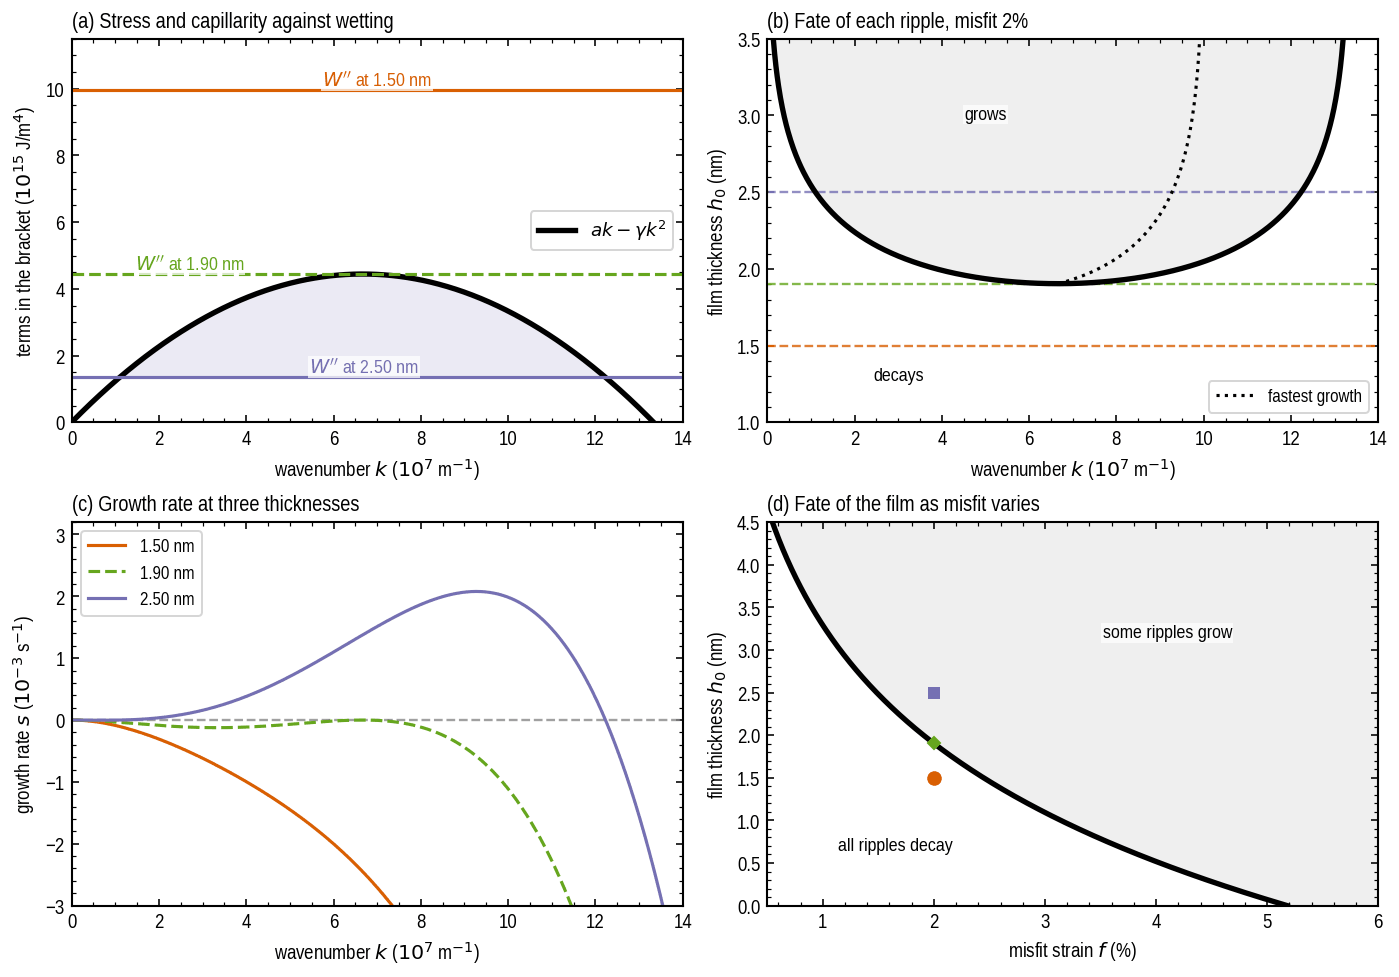

Here is a stressed solid film on a substrate, in a linear model with round parameters, not a particular material. Give its surface a faint ripple of wavenumber $k$. The ripple grows at the rate

$$s=Mk^2\left[ak-\gamma k^2-W''\right].$$

Stress drives it through $a$, and surface energy $\gamma$ opposes it. So does $W''$, the curvature of the wetting energy with film thickness. $M$ is the surface mobility.

We want *every* ripple to decay. That sounds like infinitely many conditions, one for each $k$. Look at panel (a), where they become one.

The black arch is stress minus capillarity. Wetting doesn't care about $k$, so it is a flat line. Where the arch rises above the line, ripples grow. To protect the film at all wavelengths, the line only has to clear the top of the arch.

Now start with the orange line, the 1.50 nm film, and let the film thicken. The line sinks. How far can it go? Read the height of the arch's top and divide the orange height by it. You should get about 2.2. In this model $W''$ falls by a factor $e$ for every 0.5 nm, so the film can gain

$$0.5\ \text{nm}\times\ln 2.2\approx 0.4\ \text{nm}$$

before the line touches the arch. That is the green line.

Follow the green curve down in panel (c). It meets zero twice, for two different reasons. At $k=0$ all three curves meet zero: diffusion only moves material around, so it can't change the mean thickness. The second meeting is green's alone. Find its wavenumber, then go straight up to panel (a): you arrive at the top of the arch.

Thicken the film a little more, and that one point of contact opens into a band of growing ripples. So when you see "for all $k$" in this proof, picture a flat line resting on an arch.